# Iron from the lifetime before and after FeB dissociation

A boron-doped wafer holds iron as FeB pairs. Illumination splits all the pairs into interstitial iron Fe$_i$ and leaves every other recombination path unchanged. Then

$$[\mathrm{Fe}]=\frac{1/\tau_\mathrm{after}-1/\tau_\mathrm{before}}{X_i-X_\mathrm{FeB}} ,$$

where $X$ is the Shockley-Read-Hall recombination rate per defect and per excess carrier, taken at the doping and injection of the two readings.

**The question.** A photoconductance test on a 1 Ω cm wafer, at an excess density $\Delta n$ = 10¹⁵ cm⁻³, gives the model readings $\tau_\mathrm{before}$ = 100 µs and $\tau_\mathrm{after}$ = 125 µs. One condition is then changed, with the same iron in the wafer. How does the signal $D=1/\tau_\mathrm{after}-1/\tau_\mathrm{before}$ respond, and what iron concentration is reported if the original $X_i-X_\mathrm{FeB}$ is kept?

The comments below first supply the steps behind the formula, then answer the question for five changes.

## Comments on the formula

**On "per defect and per excess carrier".** Let a defect have one level, occupied by an electron with probability $f$, and let the carriers be nondegenerate. With capture coefficients $c_n$ and $c_p$, the net capture rates per defect are

$$u_n=c_n[n(1-f)-n_1f],\qquad u_p=c_p[pf-p_1(1-f)].$$

Here $n_1$ and $p_1$ are the carrier densities when the Fermi level lies at the defect level, with degeneracy factors absorbed, so that $n_1p_1=n_i^2$. In steady state $u_n=u_p$, which fixes $f$ and gives

$$u=\frac{np-n_i^2}{(n+n_1)/c_p+(p+p_1)/c_n}.$$

Now put $n=n_0+\Delta n$ and $p=p_0+\Delta n$, which assumes equal excess densities of electrons and holes. Since $n_0p_0=n_i^2$, the numerator becomes $\Delta n(n_0+p_0+\Delta n)$. Division by $\Delta n$ leaves

$$X=\frac{n_0+p_0+\Delta n}{(n_0+n_1+\Delta n)/c_p+(p_0+p_1+\Delta n)/c_n}.$$

The unit of $X$ is cm³/s, so $[\mathrm{Fe}]X$ is an inverse lifetime.

**On the subtraction.** The lifetime is defined by $\tau=\Delta n/U$, with $U$ the total recombination rate per volume. Rates of parallel paths add, so inverse lifetimes add. If $P_b$ and $P_a$ are the pair densities before and after illumination,

$$\frac1\tau=\frac1{\tau_\mathrm{other}}+PX_\mathrm{FeB}+([\mathrm{Fe}]-P)X_i ,\qquad D=(P_b-P_a)(X_i-X_\mathrm{FeB}).$$

The quotient therefore gives the density of pairs that were split. It equals the total iron when $P_b=[\mathrm{Fe}]$ and $P_a=0$.

**On "the injection of the two readings".** The subtraction cancels $1/\tau_\mathrm{other}$ if that term has the same value in both readings. Since it may depend on $\Delta n$, both lifetimes are taken at the same $\Delta n$. The excess conductivity is $\Delta\sigma=q(\mu_n+\mu_p)\Delta n$, so with unchanged mobilities this means equal photoconductance, which is a different condition from equal light intensity.

**On the coefficients.** The numbers below belong to a model wafer at fixed temperature. An assumed hole mobility $\mu_p$ of 400 cm²/(V s), with conduction by holes, gives

$$p_0=\frac{1}{q\mu_p\rho},$$

which is 1.56 × 10¹⁶ cm⁻³. This density is taken to be the same before and after dissociation. The intrinsic density is assumed to be 10¹⁰ cm⁻³. Each form of iron is modelled by one level with these assumed parameters:

| Assumed parameter | Fe$_i$ | FeB |
|---|---|---|
| $c_n$ (cm³/s) | 5 × 10⁻⁷ | 5 × 10⁻⁸ |
| $c_p$ (cm³/s) | 10⁻⁹ | 3 × 10⁻⁸ |
| level density (cm⁻³) | $p_1$ = 10¹³ | $n_1$ = 3 × 10¹⁵ |

The missing $n_1$ and $p_1$ follow from $n_1p_1=n_i^2$. At the original injection

- $X_i$ = 1.61 × 10⁻⁸ cm³/s,
- $X_\mathrm{FeB}$ = 3.57 × 10⁻⁸ cm³/s,
- $D$ = −2000 s⁻¹,
- $[\mathrm{Fe}]$ = 1.02 × 10¹¹ cm⁻³.

**On the sign.** The lifetime rose on illumination, so $D$ is negative. The denominator is negative too, and the iron concentration comes out positive. Taking the absolute value of $D$ alone would spoil this.

The two forms of iron recombine equally well when their $X$ values agree. Their numerators are the same, so the denominators must be equal. This condition is linear in $\Delta n$ and gives the crossover

$$\Delta n_\times=\frac{\dfrac{n_0+n_{1,\mathrm{FeB}}}{c_{p,\mathrm{FeB}}}+\dfrac{p_0+p_{1,\mathrm{FeB}}}{c_{n,\mathrm{FeB}}}-\dfrac{n_0+n_{1,i}}{c_{p,i}}-\dfrac{p_0+p_{1,i}}{c_{n,i}}}{\dfrac1{c_{p,i}}+\dfrac1{c_{n,i}}-\dfrac1{c_{p,\mathrm{FeB}}}-\dfrac1{c_{n,\mathrm{FeB}}}} .$$

For the model wafer it is 4.01 × 10¹⁴ cm⁻³. The lower denominator is positive here, so the denominator of $X_i$ grows faster with injection than that of $X_\mathrm{FeB}$. Below the crossover $X_i>X_\mathrm{FeB}$ and splitting the pairs shortens the lifetime; above it, splitting lengthens the lifetime. At the crossover $D=0$ for any iron content, and the quotient is undefined.

At which injection does splitting the pairs stop shortening the lifetime and begin to lengthen it? The plot shows $X_i$ and $X_\mathrm{FeB}$ against $\Delta n$ for the model wafer, with the resistivity held at 1 Ω cm. $X_i$ falls steeply while $X_\mathrm{FeB}$ changes little, and the curves cross at $\Delta n_\times$ = 4.01 × 10¹⁴ cm⁻³, where the sign of $D$ changes.

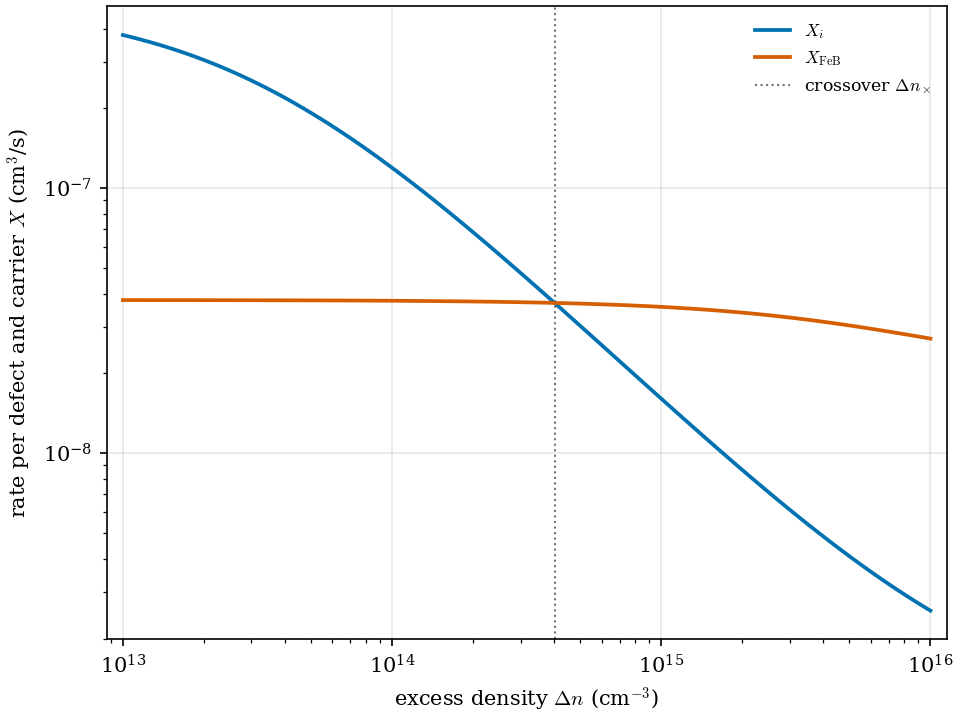

## Comments on the response

**Change 1: both readings at $\Delta n$ = 10¹⁴ cm⁻³.**

*Reasoning.* The new injection lies below the crossover, so $D$ turns positive: the same dissociation now shortens the lifetime. The size has a bound. Dividing $\Delta n$ by ten lowers the numerator of $X_i$ and lowers its denominator by less than a factor of ten. Hence $X_i$ grows by less than ten, and since $X_\mathrm{FeB}>0$, the new $D$ is smaller than $10[\mathrm{Fe}]X_i$. In units of the original $|D|$ this bound is 8.20.

*Calculation.* The coefficients become $X_i$ = 1.19 × 10⁻⁷ cm³/s and $X_\mathrm{FeB}$ = 3.76 × 10⁻⁸ cm³/s. The signal is $D$ = 8350 s⁻¹, which is 4.18 times the original magnitude and of opposite sign. With the original coefficients the report would be a negative iron concentration, −4.26 × 10¹¹ cm⁻³. With the new ones it is the iron in the wafer.

**Change 2: a resistivity of 0.5 Ω cm.** The injection and the assumed mobility stay as they were, so $p_0$ doubles.

*Reasoning.* In this wafer $n_0$ and $p_1$ are each below a thousandth of the terms to which they are added. Dropping them, and writing $S=p_0+\Delta n$ and $H=(n_1+\Delta n)/c_p$, gives

$$X\approx\frac{S}{H+S/c_n},\qquad \frac{dX}{dS}\approx\frac{H}{(H+S/c_n)^2}.$$

At the original doping the slope for Fe$_i$ is 1.52 times that for FeB. The ratio of the slopes increases further with $S$, because $H_i/c_{n,\mathrm{FeB}}>H_\mathrm{FeB}/c_{n,i}$. So $X_i$ gains on $X_\mathrm{FeB}$ throughout the change, and the negative difference moves upward. The crossover also rises, to 6.98 × 10¹⁴ cm⁻³, but stays below the injection used. The signal must therefore remain negative and become weaker.

*Calculation.* Now $X_i$ = 3.03 × 10⁻⁸ cm³/s and $X_\mathrm{FeB}$ = 4.14 × 10⁻⁸ cm³/s. The signal is −1140 s⁻¹, or 0.570 of its original value. Keeping the original coefficients would underestimate the iron by this same factor.

**Change 3: the light splits an assumed fraction 0.8 of the pairs.**

*Reasoning.* The quotient gives the density of split pairs. The signal shrinks in proportion to the split fraction and keeps its sign. Its direction reveals nothing about completeness, because the fraction multiplies the whole difference $X_i-X_\mathrm{FeB}$.

*Calculation.* The second lifetime is 119 µs instead of 125 µs, and $D$ = −1600 s⁻¹. The report is 8.16 × 10¹⁰ cm⁻³. Dividing it by the split fraction restores the total.

**Change 4: a poorer surface adds a path with lifetime 100 µs in both readings.**

*Reasoning.* Both inverse lifetimes rise by the same amount, so $D$ and the reported iron stay put. The two lifetimes become shorter and move closer together. What changes is the sensitivity to a reading error. Differentiating the formula at fixed $\tau_\mathrm{before}$ and fixed $X$ gives

$$\frac{\partial\ln[\mathrm{Fe}]}{\partial\ln\tau_\mathrm{after}}=\frac{\tau_\mathrm{before}}{\tau_\mathrm{after}-\tau_\mathrm{before}}=-\frac{1/\tau_\mathrm{after}}{D}.$$

The added path raises $1/\tau_\mathrm{after}$ while $D$ is fixed, so this factor grows.

*Calculation.* The lifetimes become 50 µs and 55.6 µs. The signal is still −2000 s⁻¹. To first order, a small relative error in $\tau_\mathrm{after}$ was multiplied by 4 in the original wafer; it is now multiplied by 9.

**Change 5: the second reading is taken at the same steady generation rate, not at the same $\Delta n$.** For this change $1/\tau_\mathrm{other}$ is assumed independent of injection, and generation is uniform.

*Reasoning.* In steady state $\Delta n=G\tau$. The longer lifetime after dissociation raises $\Delta n$. The derivative

$$\frac{dX}{d\Delta n}=\frac{(n_1-p_0)/c_p+(p_1-n_0)/c_n}{\left[(n_0+n_1+\Delta n)/c_p+(p_0+p_1+\Delta n)/c_n\right]^2}$$

is negative for Fe$_i$ in this wafer, so the higher injection lowers $X_i$ and lengthens the lifetime further. The signal becomes more negative, and the original coefficients overestimate the iron. The overestimate is bounded: even if $X_i$ fell to zero, $D$ would reach $-[\mathrm{Fe}]X_\mathrm{FeB}$. The reported value is thus less than 1.82 times the true one.

*Calculation.* Let $x$ be the second excess density divided by the first. Equal generation requires

$$x\,\tau_\mathrm{before}\left[\frac1{\tau_\mathrm{other}}+[\mathrm{Fe}]X_i(x\Delta n)\right]=1,$$

with $1/\tau_\mathrm{other}=1/\tau_\mathrm{before}-[\mathrm{Fe}]X_\mathrm{FeB}$. The solution is $x$ = 1.31, so the second lifetime is 131 µs and $D$ = −2350 s⁻¹. The reported iron is 1.18 times the true value.

**On comparing the changes.** The last column is the reported iron divided by the true iron when the original coefficients are kept.

| Condition | $D$ (s⁻¹) | Reported / true |
|---|---|---|
| original | −2000 | 1 |
| lower injection | 8350 | −4.18 |
| lower resistivity | −1140 | 0.570 |
| incomplete splitting | −1600 | 0.800 |
| poorer surface | −2000 | 1 |
| equal generation | −2350 | 1.18 |

Recalculating $X_i-X_\mathrm{FeB}$ corrects the second and third rows. The fourth row needs the split fraction, the fifth needs no correction, and the last is corrected by taking $X_i$ at the second excess density and $X_\mathrm{FeB}$ at the first.